A 100 keV electron column has a 50 cm drift in a uniform transverse stray field of 10 nT. It runs in two modes. With the lens at the end of the drift switched off, the spot is recorded at the exit plane. With the lens on, it images a point source at the drift entrance. One fixed magnetic sleeve must at least halve the stray-field shift in both modes. Sleeves come in steps of 5 cm. Which length do you order, and where do you mount it?

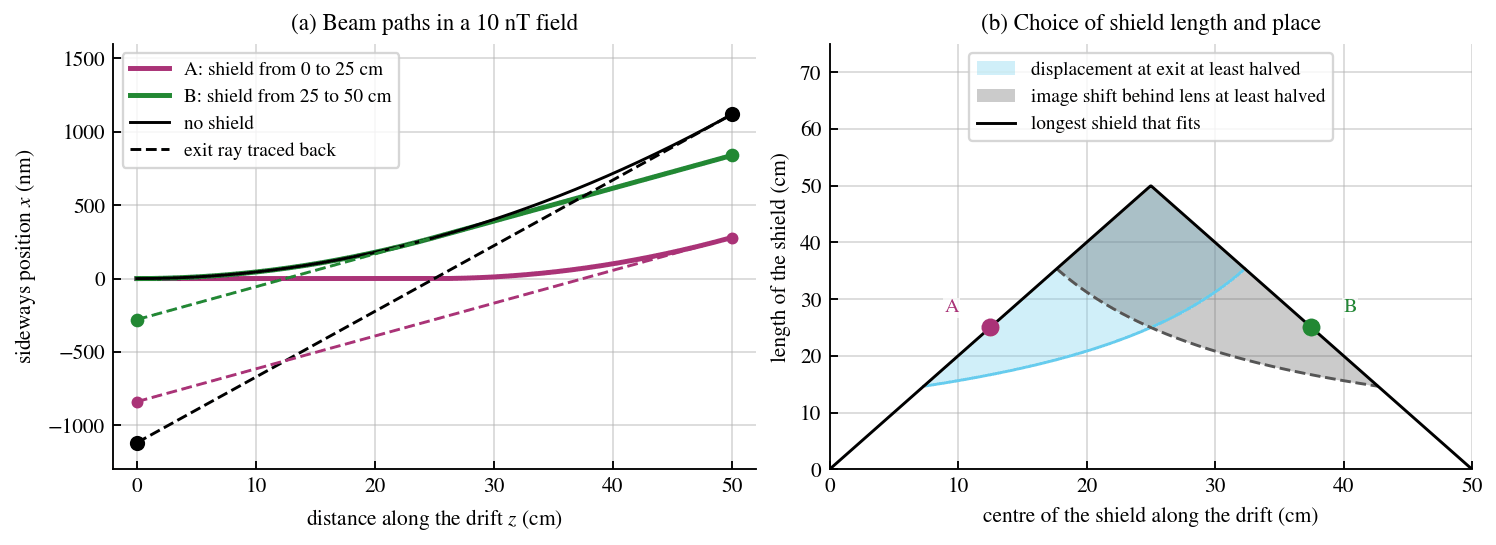

**What each mode measures.** In panel (a), lens-off performance is read at the right edge, where the solid paths end. Lens-on performance is read at the left edge: the lens sees the exit ray as if it came from the point where the dashed line meets $z=0$, and it images that apparent source. The magnification scales every image shift alike, so it drops out of the comparison.

Take sleeve A and compare the magenta dot with the black one, first on the right, then on the left. Do the same for green. Both sleeves are 25 cm long, yet each satisfies one mode and fails the other.

**The sizing rule.** A kick at position $s$ displaces the exit spot in proportion to the remaining distance $L-s$, and the apparent source in proportion to $s$, where $L$ is the drift length. Both weights are linear, so a sleeve of length $\ell$ acts as if all its shielding sat at its centre $c$. The fractions of the shift that it removes are

$$
r_\text{exit}=\frac{2\ell(L-c)}{L^2},\qquad r_\text{image}=\frac{2\ell c}{L^2}.
$$

Setting each to one half gives the two curved boundaries in panel (b). The straight black lines only keep the sleeve inside the drift.

Now add the two fractions:

$$
r_\text{exit}+r_\text{image}=\frac{2\ell}{L}.
$$

The centre has vanished. Sliding the sleeve moves benefit from one mode to the other; only length adds to the total. You can check this with the dots in panel (a): the removed fractions for A add up to one, and so do those for B.

**Choosing the length.** Both modes are satisfied where the two shadings overlap. The lowest point of that region is the crossing of the curved boundaries, and the sum rule shows why no cleverer position can beat it: two halves require $2\ell/L\ge1$. A sleeve of that length works only at one exact position, with nothing in reserve.

Go up one step, to 30 cm, and follow that height across the overlap. It enters at the dashed curve near 21 cm and leaves at the blue curve near 29 cm. Mount the sleeve in the middle, at $c=25$ cm, and each mode loses

$$
r=\frac{2(30)(25)}{50^2}=0.60
$$

of its shift. At the exit plane, 40 % of the height of the upper black dot remains, a little under half a micrometre.

**The margin.** The centre may be off by about 4 cm either way if the shielding is perfect. If the centring is exact, the sleeve may instead let through up to one sixth of the field, since $0.60\times\tfrac56=0.50$. These allowances draw on the same reserve. With a 2 cm mounting error, the worse-served mode has

$$
r=\frac{2(30)(23)}{50^2}=0.552,
$$

and the permitted leakage falls to $1-0.50/0.552$, about 9 %.

The calculation treats the sleeve as having sharp ends and leaving the field outside it unchanged, with no stray field beyond the lens. A real sleeve distorts the field near its openings, so part of the reserve should be kept for that until the field profile has been measured.

**Order:** 30 cm, centred at 25 cm, covering the drift from 10 to 40 cm. It is 5 cm longer than the minimum.

**If the specification changes.** Drop the lens-on mode and the best design moves to the left corner of the light-blue region: a sleeve of about 15 cm, flush with the entrance. Keep both modes but ask for a removed fraction $\eta$ in each, and the minimum becomes $\ell=\eta L$, still centred. Removing 80 % would therefore take at least 40 cm of perfect shielding.